\section*{Conventions and statement}

A cluster has $n$ metal atoms and $E$ metal--metal contacts, the edges of its frame. Each metal atom has nine valence orbitals (five $d$, one $s$, three $p$). Ligands are terminal two-electron donors. The count $N$ is the number of metal valence electrons plus ligand donor electrons, minus the charge number of the cluster. Setting aside six pairs per metal atom defines the number of skeletal pairs,
\begin{equation}
S=\tfrac12\,(N-12n).
\label{eq:S}
\end{equation}

Two parent polyhedra $A$ and $B$ are condensed by identifying $s$ atoms: a vertex ($s=1$), an edge ($s=2$) or a triangular face ($s=3$). This common unit has $e_s=s(s-1)/2$ edges. No contact forms between an unshared atom of $A$ and an unshared atom of $B$. Hence
\begin{equation}
n=n_A+n_B-s,\qquad E=E_A+E_B-e_s .
\label{eq:nE}
\end{equation}

\textbf{Condensation rule.} Under the premises of either route below, the closed-shell counts obey
\begin{equation}
N=N_A+N_B-C_s,\qquad C_s=18s-2e_s=s(19-s),
\label{eq:rule}
\end{equation}
with $C_1=18$, $C_2=34$ and $C_3=48$.

\textbf{Capping rule.} Capping a triangular face is condensation with a tetrahedron, whose count is 60. It adds one atom, so
\begin{equation}
\Delta N=60-48=12,\qquad \Delta S=\tfrac12\,(\Delta N-12)=0 .
\label{eq:cap}
\end{equation}

\textbf{Labels.} In units of the centre-to-vertex distance, atoms 1, 2, 3 of the octahedron lie at $(1,0,0)$, $(0,1,0)$, $(0,0,1)$. Atoms 4, 5, 6 lie opposite 1, 2, 3, in that order. The cap, atom 7, lies at $(1,1,1)$ over face 123. All edges have length $\sqrt2$.

\section*{Route 1: localised pairs and inclusion--exclusion}

\subsection*{Premises}

\begin{itemize}
\item[V1.] All valence electrons form localised pairs. An $m$-centre pair uses one orbital on each of $m$ metal atoms. Pairs with $m=1$ (lone pairs, metal--ligand bonds) are called private; pairs with $m\ge2$ are called bond pairs.
\item[V2.] Each metal atom takes part in nine pairs (the 18-electron rule).
\item[V3.] In each parent, the bond pairs lying wholly inside the common unit are one two-centre pair on each of its edges. Condensation keeps all bond pairs, those of the common unit once, and adds none. No atom ends up in more than nine bond pairs, so private pairs can be assigned to restore V2.
\end{itemize}

\subsection*{Count of one cluster}

Let $p_m$ be the number of $m$-centre pairs. Count orbitals, then electrons:
\begin{equation}
9n=\sum_m m\,p_m,\qquad N=2\sum_m p_m .
\end{equation}
Subtract twice the first relation from the second. The private pairs drop out:
\begin{equation}
N=18n-2L,\qquad L=\sum_m (m-1)\,p_m .
\label{eq:L}
\end{equation}
A two-centre pair has weight 1 in $L$, a three-centre pair weight 2.

A cluster whose bond pairs are one two-centre pair per edge is called edge-precise. It has $L=E$ and $N=18n-2E$. The edge-precise atom, dimer, triangle and tetrahedron have $E=0,1,3,6$ and the counts 18, 34, 48, 60.

\subsection*{Condensation}

By V3 the bond pairs of the product are the union of those of the parents. The two sets intersect in $e_s$ pairs of weight 1. Inclusion--exclusion gives
\begin{equation}
L=L_A+L_B-e_s .
\end{equation}
Insert this and \eqref{eq:nE} into \eqref{eq:L}:
\begin{equation}
N=(18n_A-2L_A)+(18n_B-2L_B)-(18s-2e_s).
\end{equation}
This is \eqref{eq:rule}. The subtracted term is the count of the common unit taken as an edge-precise cluster. For edge-precise parents the rule is an identity following from \eqref{eq:nE}. The derivation also admits multicentre pairs that reach outside the common unit.

A cap adds one atom and three two-centre pairs. Thus $\Delta N=18-2\cdot3=12$, which is \eqref{eq:cap}.

\subsection*{The octahedron and its cap}

Assume for the octahedron the structure
\begin{equation}
\text{two-centre: }12,\ 13,\ 23;\qquad
\text{three-centre: }156,\ 246,\ 345,\ 456 .
\label{eq:lewis}
\end{equation}
Each atom is in three bond pairs and keeps six private pairs. Then $L=3+2\cdot4=11$, $N=86$ and $S=7$. Face 123 satisfies V3.

The cap adds the pairs 17, 27, 37, so $L=14$. Atoms 1, 2, 3 now have five private pairs each, and the other four atoms have six each. The total is 39 private pairs and 10 bond pairs, or 98 electrons.

A second structure has the same $L$. Leave the private pairs of the octahedron in place, and extend 12, 13, 23 onto three empty orbitals of the cap, giving 127, 137, 237. There are now seven three-centre pairs, and each atom has six private pairs. In this structure $S$ is the number of bond pairs: the cap brings orbitals to the skeleton and no new pair.

\section*{Route 2: rank of a H\"uckel matrix}

\subsection*{Premises}

\begin{itemize}
\item[M1.] The $9n$ metal orbitals are orthonormal. On each atom, three contact orbitals combine like the components of a vector. The hybrid $h_{ij}$ is the normalised combination on atom $i$ along the unit vector $\mathbf u_{ij}$ from $i$ to its neighbour $j$. The other six orbitals are uncoupled and lie at zero energy. Give each edge $e$ a direction $i\to j$. The model Hamiltonian is
\begin{equation}
H=k\sum_e a_e a_e^{\mathsf T},\qquad a_e=h_{ij}-h_{ji},
\label{eq:H}
\end{equation}
with an assumed energy $k>0$.
\item[M2.] In a closed shell, each level at zero holds a pair and each level above zero is empty. A ligand donor pair is booked in one of the six uncoupled orbitals of its atom.
\end{itemize}

Each term of \eqref{eq:H} couples two facing hybrids by the resonance integral $-k$ and raises each by $k$. For an isolated edge the in-phase combination lies at zero and the out-of-phase combination at $2k$. Reversing an edge changes the sign of $a_e$ and leaves $H$ unchanged.

\subsection*{Count of one cluster}

For a real coefficient vector $c$,
\begin{equation}
c^{\mathsf T}Hc=k\sum_e (a_e\cdot c)^2\ge0 .
\label{eq:form}
\end{equation}
So no level is negative, and the zero levels are the vectors orthogonal to every $a_e$. Let $U$ be the span of the $a_e$ and $r=\dim U$ the rank of $H$. There are $9n-r$ zero levels, and M2 gives
\begin{equation}
N=18n-2r,\qquad S=3n-r .
\label{eq:r}
\end{equation}
Thus $S$ is the number of zero levels among the $3n$ contact orbitals.

To find $r$, look for linear relations among the $a_e$. A combination $\sum_e x_e a_e$ has on atom $i$ the component
\begin{equation}
\sum_{j}\pm\,x_{ij}\,h_{ij},
\label{eq:comp}
\end{equation}
with $x_{ij}$ the coefficient of edge $ij$, a plus sign for outgoing edges and a minus sign for incoming ones.

Call an atom free if its hybrids are linearly independent. If \eqref{eq:comp} vanishes on a free atom, all edges at that atom have $x_e=0$. A frame of free atoms therefore has $r=E$ and $N=18n-2E$. This covers the dimer ($r=1$), the triangle ($r=3$) and the tetrahedron ($r=6$, $N=60$).

\subsection*{The octahedron}

Each atom has four hybrids spanning three dimensions, so they obey one relation. On atom 1, $\mathbf u_{12}+\mathbf u_{15}=\mathbf u_{13}+\mathbf u_{16}=(-\sqrt2,0,0)$, that is,
\begin{equation}
h_{12}+h_{15}-h_{13}-h_{16}=0 .
\end{equation}
Direct the edges from the atoms on the $x$ axis to those on $y$, from $y$ to $z$, and from $z$ to $x$. At each atom the outgoing edges then lead to one pair of opposite neighbours, and the incoming edges come from the other pair. Hence \eqref{eq:comp} vanishes on an atom if and only if its four edges have equal $x_e$.

The frame is connected, so the twelve edge vectors obey a single relation,
\begin{equation}
\sum_e a_e=0 .
\label{eq:rel}
\end{equation}
Therefore $r=11$, $S=7$ and $N=86$. Diagonalising $H$ on the 18 contact orbitals gives the levels $0$, $k$, $2k$, $3k$ with degeneracies 7, 3, 3, 5.

\subsection*{Condensation}

Each edge of the product belongs to a parent, so $U=U_A+U_B$. Grassmann's dimension formula gives
\begin{equation}
r=r_A+r_B-\dim(U_A\cap U_B).
\label{eq:grass}
\end{equation}
Let $U_0$ be the span of the edge vectors of the common unit. It lies in both $U_A$ and $U_B$. Its dimension is $e_s$, since the atoms of an isolated dimer or triangle are free. One more premise fixes the intersection.

\begin{itemize}
\item[M3.] For at least one parent, say $B$, every vector of $U_B$ that vanishes on the unshared atoms of $B$ lies in $U_0$.
\end{itemize}

A vector of $U_A\cap U_B$ vanishes on the unshared atoms of $B$, because it belongs to $U_A$. By M3 it lies in $U_0$. So $U_A\cap U_B=U_0$, and \eqref{eq:nE}, \eqref{eq:r} and \eqref{eq:grass} give
\begin{equation}
N=18(n_A+n_B-s)-2(r_A+r_B-e_s)=N_A+N_B-C_s .
\end{equation}
This is \eqref{eq:rule} again.

M3 holds in two cases, for each of $s=1,2,3$.
\begin{itemize}
\item The unshared atoms of $B$ are free, as in a tetrahedron. Every edge touching them then has $x_e=0$, and what remains lies in $U_0$.
\item $B$ is an octahedron. Its unshared atoms form a connected set, so all edges touching them have one common coefficient $x$. Subtract $x$ times \eqref{eq:rel}. What remains lies in $U_0$.
\end{itemize}

\subsection*{Capping, orbital by orbital}

By \eqref{eq:form}, a zero level of the capped cluster satisfies all edge conditions of the parent and three new ones,
\begin{equation}
h_{7i}\cdot c=h_{i7}\cdot c,\qquad i=1,2,3 .
\end{equation}
The right sides are fixed by the amplitudes on the parent. The three hybrids $h_{7i}$ are independent, so the equations determine the three contact amplitudes of the cap uniquely.

Each skeletal orbital of the parent therefore extends to one skeletal orbital of the capped cluster, and all of the latter arise in this way. Hence $\Delta S=0$. The six uncoupled orbitals of the cap supply $\Delta N=12$. The argument holds for a cap off the plane of any triangular face, and can be repeated for further caps.

The plot compares the filled skeletal levels of the capped octahedron with the three lowest empty ones, numbered by energy, when the three cap edges have their own constant $k_c$ and the octahedral edges keep $k$. Of the ten contact levels at zero for $k_c=0$, three rise as soon as the cap is coupled and 7 stay at zero, so $\Delta S=0$ whatever the strength of the coupling. The gap opens to $0.382\,k$ at $k_c=k$, while the curve of level 10 turns flat at $\varepsilon=k$, where the rising level crosses an octahedral level that the cap does not shift.

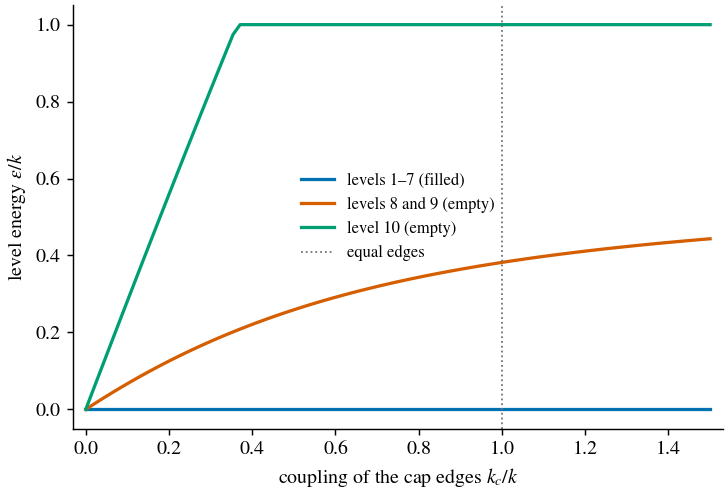

\subsection*{Direct diagonalisation}

Take regular tetrahedra (T) and octahedra (O). For equal parents, let the second be the image of the first under inversion through the common vertex or edge midpoint, or under reflection in the common face. The table lists the number $S$ of zero levels among the contact orbitals and the lowest empty level $\varepsilon$. In each row $N=12n+2S$ agrees with \eqref{eq:rule}.

\begin{center}
\begin{tabular}{llccccc}
parents & common unit & $n$ & $E$ & $S$ & $N$ & $\varepsilon/k$\\
\hline
T, T & vertex & 7 & 12 & 9 & 102 & 0.604\\
T, T & edge & 6 & 11 & 7 & 86 & 0.314\\
T, T & face & 5 & 9 & 6 & 72 & 0.439\\
O, O & vertex & 11 & 24 & 11 & 154 & 0.548\\
O, O & face & 9 & 21 & 8 & 124 & 0.435\\
O, T & face & 7 & 15 & 7 & 98 & 0.382
\end{tabular}
\end{center}

\section*{Example: $\mathrm{Os_7(CO)_{21}}$}

Take the frame as a capped octahedron of $\mathrm{Os(CO)_3}$ units. Count 8 electrons for Os and 2 for CO. The formula supplies
\begin{equation}
N=7\times8+21\times2=98.
\end{equation}
Both routes require
\begin{equation}
N=86+60-48=98,\qquad S=7.
\end{equation}
The neutral formula thus has the closed-shell count of its frame.

Each unit carries 14 electrons. Six units supply 84, so the octahedral parent needs a charge of $2-$. The seventh unit provides the 12 electrons of the cap and the two that replace this charge.

Neither frame is edge-precise: $18n-2E$ is 84 for the octahedron and 96 for the capped octahedron. The excess of two electrons passes unchanged from parent to product.

\section*{What each route assumes}

\textbf{Route 1} assumes localised pairs, nine pairs at each atom and an edge-precise common unit (V1--V3). It uses no Hamiltonian.
\begin{itemize}
\item The parent structures are inputs. An octahedron with three-centre pairs 123 and 456, and two-centre pairs on the other six edges, also satisfies V1 and V2. It has $L=10$ and $N=88$. The count 86 rests on the choice \eqref{eq:lewis}.
\item V3 fixes the subtracted term. If the bond pairs inside the common unit are the same in both parents and have total weight $L_0$, inclusion--exclusion subtracts $18s-2L_0$. Two copies of \eqref{eq:lewis} joined through face 456 have $L_0=2$. The subtracted term is then 50 and the count 122, against 124 for joining through face 123.
\end{itemize}

\textbf{Route 2} assumes the Hamiltonian \eqref{eq:H}, the filling rule and the intersection condition (M1--M3). The count 18 of a single atom enters through M1 and M2: all nine of its orbitals lie at zero and are filled.
\begin{itemize}
\item The parent counts are results of the model. The two extra electrons of the octahedron come from the relation \eqref{eq:rel}.
\item The counts do not depend on $k$. They survive if each edge has its own positive $k_e$, since \eqref{eq:form} then vanishes for the same vectors.
\item M2 places the boundary between filled and empty levels in the gap above zero. For the model capped octahedron this gap is $0.382\,k$.
\item M3 fixes the subtracted term. If the intersection in \eqref{eq:grass} has dimension $e_s+q$, the count exceeds \eqref{eq:rule} by $2q$.
\end{itemize}

\textbf{Both routes} assume nine orbitals per metal atom, a closed shell and a given frame with no contact between unshared atoms of different parents. In Route 1 such an added contact lowers $N$ by 2 if it carries a new two-centre pair. In Route 2 it lowers $N$ by 2 if its edge vector lies outside $U$, and otherwise leaves $N$ unchanged.